# Response of a wafer overlay fit to five changes

## Question

A silicon carbide wafer of diameter 200 mm carries nine overlay marks on a square grid, $x,y\in\{-a,0,a\}$, with pitch $a$ = 60 mm and the origin at the wafer centre. An imaging tool reads at each mark the displacement $\mathbf u_i$ of the second layer relative to the first. The readings are fitted by least squares to

$$\mathbf u=\mathbf T+M\,\mathbf r+R\,\hat{\mathbf z}\times\mathbf r ,$$

with translation $\mathbf T$, magnification $M$ and rotation $R$. Each component of each reading has noise of an assumed standard deviation $\sigma$ = 2 nm.

Derive the estimates and their variances. Then predict the sign and size of the effect of each change, first by reasoning and then by calculation. Each change starts from the reference case above.

- **(a)** The pitch is halved.
- **(b)** The wafer is warmer by $\Delta\theta$ = 0.1 K while the second layer is exposed, and the exposure does not compensate. Take a model wafer with an assumed isotropic expansion coefficient $\alpha$ = 4.0 ppm/K, expanding about its centre.
- **(c)** The $x$ reading of the mark at $(a,a)$ is too large by $\delta$ = 15 nm.
- **(d)** The second layer is stretched by $\varepsilon$ = 0.20 ppm along $x$, with no stretch along $y$.
- **(e)** One mark is lost, either the centre mark or the corner mark at $(a,a)$.

## Solution

### Premises

The axes are right-handed, so $\hat{\mathbf z}\times\mathbf r=(-y,x)$. Positive $M$ moves the second layer outward, and positive $R$ turns it anticlockwise as seen from $+z$. The model is of first order in $M$ and $R$. The mark coordinates are known, and the noise components have zero mean, are uncorrelated and share the variance $\sigma^2$. One ppm of magnification, or one µrad of rotation, gives 1 nm of displacement per mm of radius.

### Estimates and variances

For $N$ marks with $\sum\mathbf r_i=0$ and $S=\sum r_i^2>0$, minimise

$$Q=\sum_i\left[(u_{xi}-T_x-Mx_i+Ry_i)^2+(u_{yi}-T_y-My_i-Rx_i)^2\right].$$

The four parameters multiply the patterns $(1,0)$, $(0,1)$, $(x_i,y_i)$ and $(-y_i,x_i)$. Summed over the marks, the scalar product of any two different patterns vanishes. The two translations are perpendicular, a translation meets magnification or rotation through $\sum x_i=\sum y_i=0$, and the radial and tangential patterns are perpendicular at every mark. The squared norms are $N,N,S,S$.

Setting the derivatives of $Q$ to zero therefore gives four uncoupled equations, with solutions

$$\hat{\mathbf T}=\frac1N\sum_i\mathbf u_i,\qquad \hat M=\frac{\sum_i\mathbf r_i\cdot\mathbf u_i}{S},\qquad \hat R=\frac{\sum_i(x_iu_{yi}-y_iu_{xi})}{S}.\tag{1}$$

Each estimate is a weighted sum of readings, so its variance is $\sigma^2$ times the sum of the squared weights. That sum is $N/N^2$ for a translation component and $S/S^2$ for $\hat M$ or $\hat R$:

$$\sigma_T^2=\frac{\sigma^2}{N},\qquad \sigma_M^2=\sigma_R^2=\frac{\sigma^2}{S}.\tag{2}$$

Orthogonality also makes the four estimates uncorrelated. The fitted $x$ displacement at a point is $\hat T_x+\hat Mx-\hat Ry$, and its three variances add. The $y$ component gives the same sum:

$$s^2(r)=\sigma^2\left(\frac1N+\frac{r^2}{S}\right),\tag{3}$$

where $r$ is the distance from the centroid of the marks.

Two rules follow. Since (1) is linear, a fixed change $\Delta\mathbf u_i$ in the readings shifts the estimates by (1) applied to $\Delta\mathbf u_i$ and leaves the variances unchanged. A change of layout acts on the variances through $N$, $S$ and the centroid.

### Reference case

Four marks lie at $r^2=a^2$, four at $r^2=2a^2$ and one at the centre, so $S=12a^2$ = 432 cm². Then $\sigma_T=\sigma/3$ = 0.667 nm, $\sigma_M$ = 0.00962 ppm and $\sigma_R$ = 0.00962 µrad. At the wafer edge, (3) gives $s$ = 1.17 nm.

### (a) Half the pitch

*Reasoning.* Translation is an average and does not involve the positions. Magnification and rotation are slopes, and the same noise over half the lever arm doubles the uncertainty of a slope.

*Calculation.* $N$ stays 9 and $S$ falls to $3a^2$. Thus $\sigma_T$ is unchanged, while $\sigma_M$ rises to 0.0192 ppm and $\sigma_R$ to 0.0192 µrad. At the edge $s$ rises to 2.04 nm, a factor of 1.74. This factor is below 2 because the term $1/N$ in (3) does not change.

### (b) A warmer wafer

*Reasoning.* The second layer is printed at its nominal size on an expanded wafer. On cooling, the first layer returns to its original size and the second shrinks below its nominal size. The magnification must shift in the negative direction. A radial pattern has no translation or rotation content.

*Calculation.* A mark printed at $\mathbf r$ ends at $\mathbf r/(1+\alpha\Delta\theta)$. To first order, $\Delta\mathbf u_i=-\alpha\Delta\theta\,\mathbf r_i$, and (1) gives

$$\Delta\hat M=-\alpha\Delta\theta,\qquad \Delta\hat{\mathbf T}=0,\qquad \Delta\hat R=0 .$$

For the model wafer $\Delta\hat M$ = −0.400 ppm, whose magnitude is 41.6 times $\sigma_M$. At the edge this is an inward displacement of 40 nm. The fit absorbs the whole pattern, so the residuals (readings minus fitted values) do not change.

### (c) One false reading

*Reasoning.* At the corner $(a,a)$, a displacement along $+x$ points partly outward and partly clockwise, in equal amounts. Hence $\hat T_x$ and $\hat M$ rise, and $\hat R$ falls by as much as $\hat M$ rises.

*Calculation.* Each sum in (1) changes by a single term:

$$\Delta\hat T_x=\frac{\delta}{9},\qquad \Delta\hat T_y=0,\qquad \Delta\hat M=\frac{\delta}{12a},\qquad \Delta\hat R=-\frac{\delta}{12a}.$$

The shifts are 1.67 nm in $\hat T_x$, 0.0208 ppm in $\hat M$ and −0.0208 µrad in $\hat R$. The fitted $x$ displacement at that mark moves by $\delta(1/9+1/12+1/12)=5\delta/18$. Its residual therefore changes by $13\delta/18$ = 10.8 nm, which understates the error $\delta$.

### (d) A stretch along one axis

*Reasoning.* Split the change as

$$(\varepsilon x,0)=\tfrac{\varepsilon}{2}(x,y)+\tfrac{\varepsilon}{2}(x,-y).$$

The first part is a magnification. The second expands one axis and compresses the other, and the square grid weights both axes equally. The fit should report half the stretch.

*Calculation.* With $\sum x_i=0$, $\sum x_i^2=6a^2$ and $\sum x_iy_i=0$,

$$\Delta\hat M=\frac{6a^2\varepsilon}{12a^2}=\frac{\varepsilon}{2},\qquad \Delta\hat{\mathbf T}=0,\qquad \Delta\hat R=0 .$$

The magnification rises by 0.100 ppm. The second part goes into the residuals, with length $\varepsilon r_i/2$ at mark $i$. Its root-mean-square length over the marks is $(\varepsilon/2)\sqrt{S/N}=\varepsilon a/\sqrt3$ = 6.93 nm.

### (e) A lost mark

*Reasoning.* Either loss leaves fewer readings to average, so $\sigma_T$ rises. The centre mark has no lever arm and contributes nothing to the slopes. A corner mark has the longest lever arm, so its loss raises $\sigma_M$ and $\sigma_R$, and it also moves the centroid.

*Calculation, centre lost.* The centroid and $S$ are unchanged and $N=8$. Thus $\sigma_T$ grows by the factor $\sqrt{9/8}$, or 6.1 %, and $\sigma_M$ and $\sigma_R$ keep their values.

*Calculation, corner lost.* The centroid moves to $\mathbf c=(-a/8,-a/8)$. Equations (1) to (3) now apply in the coordinates $\mathbf r_i'=\mathbf r_i-\mathbf c$, with

$$S'=10a^2-8|\mathbf c|^2=\frac{39}{4}a^2 .$$

Both $\sigma_M$ and $\sigma_R$ grow by the factor $\sqrt{S/S'}=4/\sqrt{13}$, or 10.9 %. The mean reading $\bar{\mathbf u}$ now estimates the displacement at $\mathbf c$, so the translation at the wafer centre is

$$\hat{\mathbf T}=\bar{\mathbf u}-\hat M\mathbf c-\hat R\,\hat{\mathbf z}\times\mathbf c .$$

By (3), each of its components has variance $\sigma^2(1/8+|\mathbf c|^2/S')=5\sigma^2/39$, so $\sigma_T$ rises by 7.4 %. On the wafer edge, $s$ is largest at the point farthest from $\mathbf c$, which lies on the side of the lost corner.

### Uncertainties compared

| Case | $\sigma_T$ at wafer centre (nm) | $\sigma_M$ (ppm), $\sigma_R$ (µrad) | Largest $s$ on the edge (nm) |
|---|---|---|---|
| Reference, (b), (c), (d) | 0.667 | 0.00962 | 1.17 |
| (a) Half pitch | 0.667 | 0.0192 | 2.04 |
| (e) Centre lost | 0.707 | 0.00962 | 1.19 |
| (e) Corner lost | 0.716 | 0.0107 | 1.38 |

Changes (b), (c) and (d) shift the estimates at constant uncertainty. Among the changes of layout, halving the pitch raises the edge uncertainty most and losing the centre mark raises it least.

Where on the wafer does each change of layout cost the most precision? The plot shows $s$ from (3) against the signed distance $\xi$ from the wafer centre along the diagonal towards $(a,a)$, for $\sigma$ = 2 nm and a reference pitch of 60 mm. Halving the pitch costs nothing at the centre and most at the edge, losing the centre mark costs most at the centre, and losing the corner mark moves the minimum to the new centroid at $\xi$ = −10.6 mm and raises $s$ mainly on the side of that corner.

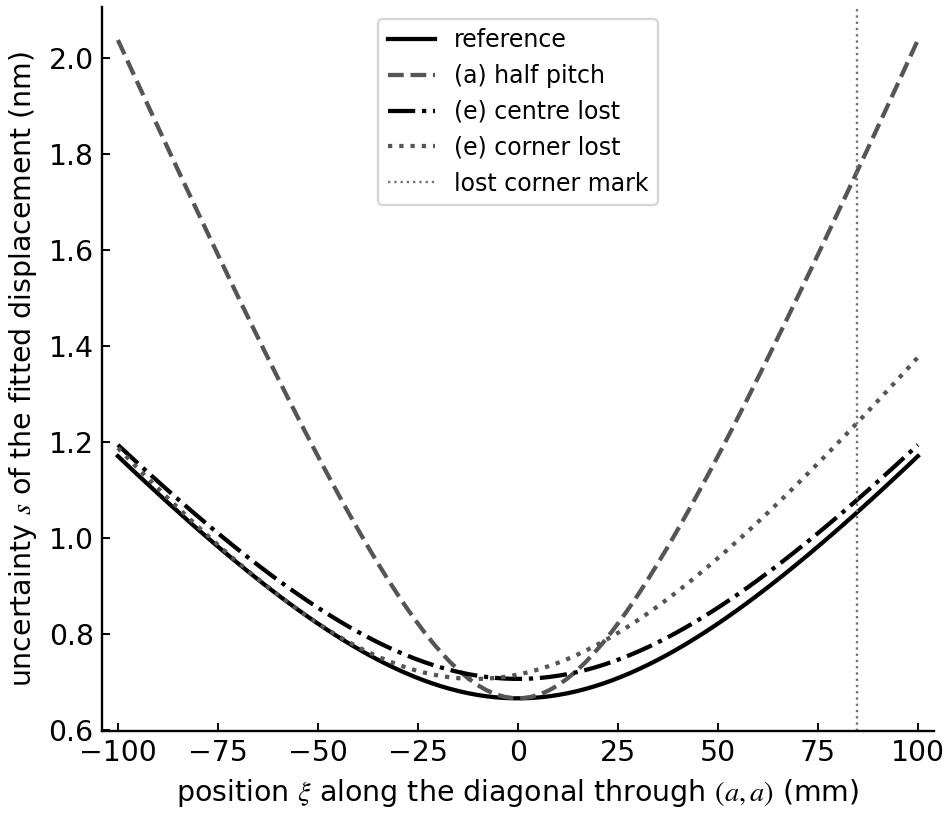

